Dear colleague,

Two trace identities fix the quasienergies of your π-pulse train.

**Identities.** Let $H(t)$ be a finite Hermitian matrix of period $T=2\pi/\omega$, with $i\hbar\dot U=HU$ and $U(0)=1$. The eigenvalues $e^{-i\varepsilon_jT/\hbar}$ of $U(T)$ define the quasienergies. Jacobi's formula gives $i\hbar\,d(\det U)/dt=(\mathrm{Tr}\,H)\det U$, so

$$\sum_j\varepsilon_j=\frac1T\int_0^T\mathrm{Tr}\,H\,dt\pmod{\hbar\omega}.$$

For traceless $2\times2$ $H$, therefore, $\varepsilon_\pm=\pm\hbar\theta/T$ with $0\le\theta\le\pi$ and $\cos\theta=\frac12\mathrm{Tr}\,U(T)$. Take two rotations with half-angles $a,b$ about unit axes $\mathbf n_1,\mathbf n_2$. Multiplying $\cos a-i\sin a\;\mathbf n_1\cdot\boldsymbol\sigma$ by its counterpart, with Pauli matrices $\boldsymbol\sigma$, gives

$$\cos\theta=\cos a\cos b-\kappa\sin a\sin b,\qquad\kappa=\mathbf n_1\cdot\mathbf n_2.\tag{1}$$

**Scaling.** I model your NV centre as a two-level defect spin without relaxation, in the rotating-wave approximation. In the rotating frame, $H=\hbar(\Omega\sigma_x+\Delta\sigma_z)/2$ during pulses of length $t_p$, and $H=\hbar\Delta\sigma_z/2$ during gaps $\tau=T-t_p$. The Rabi frequency $\Omega$, detuning $\Delta$ and two durations form three dimensionless groups:

$$\eta=\Omega t_p/\pi-1,\qquad\delta=\Delta t_p/\pi,\qquad r=\tau/t_p.$$

Then

$$a=\frac\pi2\sqrt{(1+\eta)^2+\delta^2},\qquad b=\frac{\pi r\delta}2,\qquad\kappa=\frac{\pi\delta}{2a}.$$

Equation (1) is even in $\delta$, so take $\delta\ge0$. Ideal pulses, $\eta=\delta=0$, give $\varepsilon_\pm=\pm\hbar\omega/4$. With $\varphi=\theta-\pi/2$, each pulse pair leaves a residual rotation $4\varphi$. With $u=a-\pi/2$,

$$\sin\varphi=\sin u\cos b+\kappa\cos u\sin b.\tag{2}$$

The next four limits have $\eta=0$.

**Small detuning.** At fixed $r$, insert $u\simeq\pi\delta^2/4-\pi\delta^4/16$ and $\kappa\simeq\delta-\delta^3/2$ into (2):

$$\varphi=A\delta^2-B\delta^4+O(\delta^6),$$

$$A=\frac\pi4(1+2r),\qquad B=\frac{\pi(1+4r)}{16}+\frac{\pi^3r^2(3+2r)}{96}.$$

Gaps and pulses contribute equally to $A$ at $r=1/2$. The quartic term matches the quadratic one at the crossover $\delta_c=\sqrt{A/B}$. This tends to 2 as $r\to0$ and corresponds to $\Delta\tau\to\sqrt{24}$ as $r\to\infty$.

**Long gaps.** Let $r\to\infty$ at fixed $b$, so that $\delta\to0$. Now (2) oscillates with $b$:

$$\varphi=\delta\sin b+\frac\pi4\delta^2\cos b+O(\delta^3).$$

**Short gaps.** At fixed $\delta<\sqrt3$, so that $a<\pi$, linearising (1) in $b$ corrects the continuous-drive value $a$:

$$\theta=a+\frac{\pi r\delta^2}{2\sqrt{1+\delta^2}}+O(r^2).$$

**Large detuning.** Rewrite (1) as

$$\cos\theta=\cos(a+b)+(1-\kappa)\sin a\sin b.$$

For $\delta\gg1$, $1-\kappa\simeq1/(2\delta^2)$ and $a+b\simeq\Delta T/2+\pi/(4\delta)$. Where $|\sin(a+b)|\gg1/\delta$, the quasienergies are those of free precession plus a Stark shift:

$$\pm\hbar\left(\frac\Delta2+\frac{\Omega^2t_p}{4\Delta T}\right)\pmod{\hbar\omega}.$$

Where $a+b$ is a multiple of $\pi$, instead, $1-|\cos\theta|=(1-\kappa)\sin^2a$. The levels are then split, modulo $\hbar\omega$, by $2\hbar|\sin a|/(\delta T)$ to leading order.

**Pulse-area error.** At $\delta=0$, $\cos\theta=\cos[\pi(1+\eta)/2]$. Thus $\varphi=\pi\eta/2$ for $|\eta|\le1$, and larger errors fold back into $|\varphi|\le\pi/2$. For small errors of both kinds,

$$\varphi=\frac\pi2\left[\eta+\left(r+\tfrac12\right)\delta^2\right]+O(\eta\delta^2,\delta^4),$$

so area error overtakes detuning at $|\eta|=(r+\frac12)\delta^2$.

**Numbers.** Assume $t_p=$ 50 ns, $\tau=$ 950 ns and $\eta=0$. The model then has $\Omega/2\pi=$ 10 MHz and $r=$ 19, and $\delta_c$ corresponds to $\Delta/2\pi=$ 0.799 MHz.

| $\Delta/2\pi$ (MHz) | Regime | $\varphi$ from (1) (rad) | Limiting form (rad) |
|---|---|---|---|
| 0.1 | small detuning | 0.00302 | 0.00302 |
| 1.3 | long gaps | −0.0967 | −0.0973 |
| 50.3 | large detuning | −0.461 | −0.472 |

In the first row, the residual rotation accumulates to $\pi$ after $\pi/(2\varphi)\approx$ 520 pulses. Lowering your drive amplitude by 0.20% cancels it to leading order.

The residual rotation first grows as $A\delta^2$, falls well below that law by the crossover at 0.799 MHz, and then oscillates as the long-gap form predicts. The curves show $|\varphi|$ against detuning on logarithmic axes, for $t_p=$ 50 ns, $\tau=$ 950 ns and $\eta=0$. At each sharp dip, where $b$ is close to a multiple of $\pi$, $\varphi$ passes through zero and changes sign.

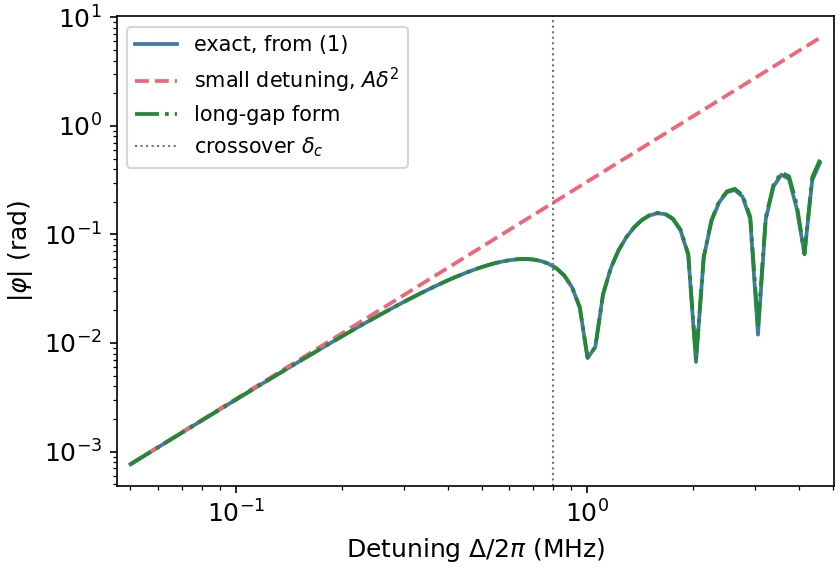

